# Appendix: The quasi-static electron assumption in the Ehrenfest mass tensor

## A.1 Result and conventions

Nuclear coordinates $R_A$ (one Cartesian component per index) follow classical paths. The electronic state $|\psi\rangle$ obeys $i\hbar\,\partial_t|\psi\rangle=H(R)|\psi\rangle$, where $H$ contains the nuclear repulsion. Its eigenstates are $|n\rangle$ with energies $E_n$, and the ground state $|0\rangle$ is non-degenerate along the path. The Ehrenfest equations follow from

$$L=\sum_A\tfrac12 M_A\dot R_A^2+\langle\psi|\,i\hbar\partial_t-H\,|\psi\rangle ,\qquad \langle\psi|\psi\rangle=1 .$$

The electronic force on a nucleus depends on $|\psi\rangle$ through the density, because the electron-nucleus potential is local. Time-dependent Kohn-Sham equations with the exact exchange-correlation potential, including its memory and initial-state dependence, therefore give the same force. The states and energies below are those of the interacting electrons.

To second order in the nuclear velocities,

$$L=\tfrac12\sum_{AB}\left(M_A\delta_{AB}+\mu_{AB}\right)\dot R_A\dot R_B+\hbar\sum_A\mathcal A_A\dot R_A-E_0(R),$$

$$\mu_{AB}=2\hbar^2\,\mathrm{Re}\sum_{n\neq0}\frac{\langle\partial_A0|n\rangle\langle n|\partial_B0\rangle}{E_n-E_0},\qquad \mathcal A_A=i\langle0|\partial_A0\rangle .$$

The curl of $\mathcal A$ gives the Berry-curvature force. The position dependence of $\mu_{AB}$ adds forces quadratic in the velocities.

For a finite system without external fields, a common shift of all nuclei along one axis shifts the ground state. With a suitable phase, $\sum_A\partial_A|0\rangle=-(i/\hbar)P|0\rangle$, where $P$ is the total electronic momentum along that axis. The Thomas-Reiche-Kuhn rule then gives

$$\sum_{AB}\mu_{AB}=2\sum_{n\neq0}\frac{|\langle n|P|0\rangle|^2}{E_n-E_0}=Nm_e ,$$

with both indices running over the components along the same axis.

## A.2 Where the assumption enters

Write the state, up to phase and normalisation, as $|0\rangle+|\eta\rangle$ with $\langle0|\eta\rangle=0$. Projected onto the excited states, the Schrödinger equation to first order in the amplitude of $|\eta\rangle$ reads

$$(H-E_0)|\eta\rangle=i\hbar\,Q|\dot0\rangle+i\hbar\,Q|\dot\eta\rangle,\qquad Q=1-|0\rangle\langle0| .$$

The assumption examined here is that the admixture follows the instantaneous velocity, so that $|\dot\eta\rangle$ can be dropped. This gives

$$|\eta\rangle=i\hbar\sum_{n\ne0}|n\rangle\frac{\langle n|\dot0\rangle}{E_n-E_0}.$$

In the Lagrangian, the terms linear in $|\eta\rangle$ contribute $2\langle\eta|H-E_0|\eta\rangle$ and the quadratic term contributes $-\langle\eta|H-E_0|\eta\rangle$. Their sum is $\tfrac12\sum_{AB}\mu_{AB}\dot R_A\dot R_B$.

Counting each time derivative as one order, the next even correction is of fourth order. It contains both a change of $|\eta\rangle$ in time and a nonlinear dependence on velocity. For uniform translation of an isolated molecule it vanishes: a Galilean boost gives the electronic energy $E_0+\tfrac12Nm_ev^2$ without higher powers of $v$. A change of bond length has no such protection, and it is treated next.

## A.3 The first correction for two states

Let an ionic and a covalent state, both independent of the bond length $R$, span the electronic space. In the order ionic, covalent,

$$H=\bar E+\frac{\Delta}{2}\left(\cos\theta\,\sigma_z+\sin\theta\,\sigma_x\right),$$

where $\Delta$ is the adiabatic gap and $\sigma_i$ are Pauli matrices. The Hamiltonian is real, so a real ground state has $\mathcal A=0$. The coupling is $|\langle1|\partial_R0\rangle|=|\theta'|/2$, hence

$$\mu=\frac{\hbar^2\theta'^2}{2\Delta},\qquad \theta'=\frac{d\theta}{dR}.$$

The transformation $e^{-i\theta\sigma_y/2}$ aligns the static Hamiltonian with $\sigma_z$ and adds a term from its own time dependence:

$$H_1=\bar E+\frac{\Delta}{2}\sigma_z-\frac{\hbar\dot\theta}{2}\sigma_y .$$

The mass comes from this transverse term. Let $\Delta_1=\sqrt{\Delta^2+\hbar^2\dot\theta^2}$ and $\tan\chi=\hbar\dot\theta/\Delta$. A second transformation, $e^{-i\chi\sigma_x/2}$, gives

$$H_2=\bar E+\frac{\Delta_1}{2}\sigma_z-\frac{\hbar\dot\chi}{2}\sigma_x .$$

The term in $\dot\chi$ records the motion of the admixture that the quasi-static step discarded. Aligning $H_2$ once more requires an angle of second order, whose time derivative is of third order. Its contribution to the lower energy is of sixth order. For the state that follows the lower level, the electronic Lagrangian is therefore

$$L_{\rm el}=-\bar E+\tfrac12\sqrt{\Delta^2+\hbar^2\dot\theta^2+\hbar^2\dot\chi^2}+O(6).$$

At the order required, $\chi=\hbar\dot\theta/\Delta$. Expansion of the root gives

$$L_2=\frac{\hbar^2\dot\theta^2}{4\Delta}=\tfrac12\mu\dot R^2,\qquad
L_4=\frac{\hbar^2\dot\chi^2}{4\Delta}-\frac{\hbar^4\dot\theta^4}{16\Delta^3}.$$

The fractional change of the electronic kinetic term is

$$r=\frac{L_4}{L_2}=\left(\frac{\hbar\dot\chi}{\Delta\chi}\right)^2-\frac{\chi^2}{4}.$$

The first part is positive or zero and measures how fast the admixture changes. The second is negative and expresses the saturation of the response with velocity. A constant mass multiplied by $1+r$ does not replace $L_4$ in the equation of motion, since $r$ depends on velocity and acceleration. Here $r$ measures size along a path of the leading-order dynamics.

A small velocity alone does not make the correction small relative to $L_2$. At a turning point $\dot R=0$ and $L_2=0$, but

$$L_4=\tfrac12\mu\left(\frac{\hbar\ddot R}{\Delta}\right)^2 .$$

The quasi-static step thus needs a small acceleration on the time scale $\hbar/\Delta$ as well as a small velocity.

## A.4 Check against the Landau-Zener phase

Take a diabatic energy difference $F(R-R_c)$ with $F>0$, a constant coupling $\lambda>0$ and a constant speed $v$. The gap at the crossing is $2\lambda$. Define

$$\epsilon=\frac{\hbar vF}{4\lambda^2},\qquad y=\frac{F(R-R_c)}{2\lambda}.$$

Then

$$L_2=\frac{\lambda\epsilon^2}{2}(1+y^2)^{-5/2},\qquad
L_4=\frac{\lambda\epsilon^4}{8}\,(36y^2-1)(1+y^2)^{-11/2}.$$

With $dt=\hbar\,dy/(2\lambda\epsilon)$, integration over the whole passage yields the phase

$$\frac1\hbar\int_{-\infty}^{\infty}(L_2+L_4)\,dt=\frac{\epsilon}{3}+\frac{8\epsilon^3}{45}.$$

The Landau-Zener solution applies to the same linear, uniform passage. After removal of the dynamical phase, the amplitude that stays on the lower level has the phase

$$\varphi=\frac{\pi}{4}+\delta(\ln\delta-1)+\arg\Gamma(1-i\delta),\qquad \delta=\frac{1}{4\epsilon}.$$

Here the adiabatic basis is real and continuous, and $\varphi\to0$ for $\delta\to\infty$. Stirling's series gives $\varphi=1/(12\delta)+1/(360\delta^3)+\dots$, which reproduces both terms above. The integrated correction relative to the mass term is $8\epsilon^2/15$. It is positive, although $r=-\epsilon^2/4$ at the crossing itself.

## A.5 Size in a model of LiH

For the ionic-covalent region of the LiH molecule, take a covalent diabatic energy of zero and an ionic energy

$$D(R)=J-\frac{e^2}{4\pi\varepsilon_0R}.$$

The assumed model parameters are $J=$ 4.6 eV for the ionic limit at infinite separation and $\lambda=$ 1.0 eV for the constant coupling. The diabatic curves cross at

$$R_c=\frac{e^2}{4\pi\varepsilon_0J},$$

which is 3.13 Å. The nuclear masses are 7.016 amu and 1.008 amu, with reduced mass $m_r$. The centre of mass is at rest, there is no rotation, and the relative kinetic energy at the crossing is set to $E_{\rm k}=$ 2.0 eV. The corresponding speed $v_c=\sqrt{2E_{\rm k}/m_r}$ is 20.9 km/s.

Let $x=R/R_c$, $\gamma=J/(2\lambda)$ and $s=D/(2\lambda)=\gamma(1-1/x)$. Energy conservation on the lower curve, $E_0=D/2-\tfrac12\sqrt{D^2+4\lambda^2}$, gives

$$u=\frac{|\dot R|}{v_c}=\sqrt{1+\frac{\lambda}{E_{\rm k}}\left(\sqrt{1+s^2}-s-1\right)} .$$

The electronic mass is left out of this leading-order path. With $\kappa=\hbar v_c/(2\lambda R_c)$,

$$|\chi|=\frac{\kappa u}{(1+s^2)^{3/2}}\frac{ds}{dx},\qquad
r=\left(\frac{\kappa u}{\sqrt{1+s^2}}\,\frac{d\ln|\chi|}{dx}\right)^2-\frac{\chi^2}{4}.$$

At $x=1$ one has $s=0$, $ds/dx=\gamma$, $d^2s/dx^2=-2\gamma$, $u=1$ and $du/dx=-\gamma\lambda/(2E_{\rm k})$. Therefore $d\ln|\chi|/dx=-2-\gamma\lambda/(2E_{\rm k})$, and

$$r_c=\epsilon^2\left[\left(\frac{4\lambda}{J}+\frac{\lambda}{2E_{\rm k}}\right)^2-\frac14\right],\qquad
\epsilon=\kappa\gamma=\frac{\hbar v_cJ}{4\lambda^2R_c}.$$

The term $4\lambda/J$ comes from the curvature of the Coulomb energy, and $\lambda/(2E_{\rm k})$ comes from the acceleration of the nuclei. In the model $\epsilon=$ 0.0506, and the fractional correction at the crossing is 0.257 %.

| $R$ (Å) | $\mu/m_e$ | $\lvert\chi\rvert$ | $r$ (%) |
|---:|---:|---:|---:|
| 2.5 | 1.22 | 0.0601 | −0.0187 |
| 3.13 (crossing) | 1.03 | 0.0506 | 0.257 |
| 4.0 | 0.221 | 0.0199 | 0.373 |
| 5.0 | 0.0396 | 0.00738 | 0.146 |

The correction is negative at the shortest tabulated distance and positive at the crossing, so it passes through zero between them. Among the four entries it is largest at 4.0 Å, outside the crossing. The size of the admixture alone therefore does not locate the largest departure from the quasi-static mass term.

The correction $r$ peaks between the crossing and 4.0 Å, where the part from the changing admixture far outweighs the saturation part. The curves show $r$ and these two parts against $R$ for $J=$ 4.6 eV, $\lambda=$ 1.0 eV and $E_{\rm k}=$ 2.0 eV. Inside the crossing the first part falls to zero where $|\chi|$ is stationary, which leaves only the negative saturation part.

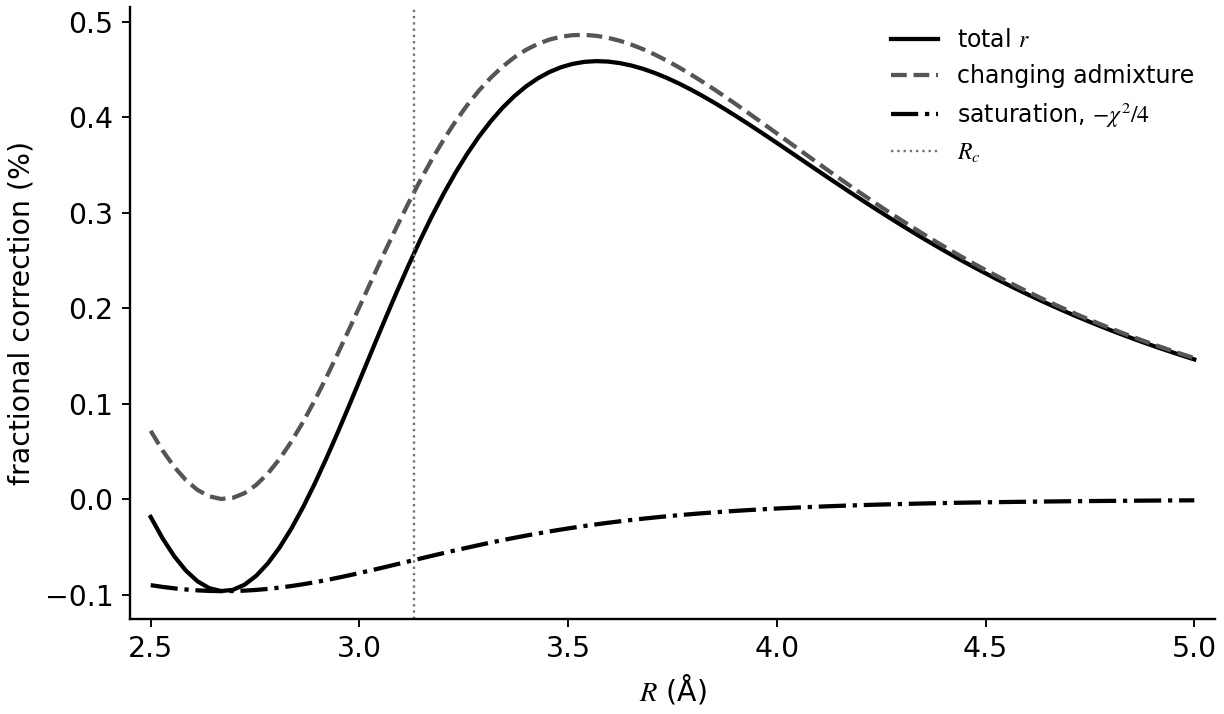

For one passage between 2.5 Å and 5.0 Å, the time-integrated ratio

$$\bar r=\frac{\int L_4\,dt}{\int L_2\,dt}$$

is 0.147 %. At the crossing, the electronic mass is a fraction 6.40 × 10⁻⁴ of the reduced nuclear mass. The fourth-order term there, compared with the nuclear kinetic energy, is the fraction $r_c\mu/m_r=$ 1.64 × 10⁻⁶.

These values belong to the two-state model with the stated parameters. They quantify the first effect of letting the electronic admixture lag behind, and respond nonlinearly to, the nuclear velocity.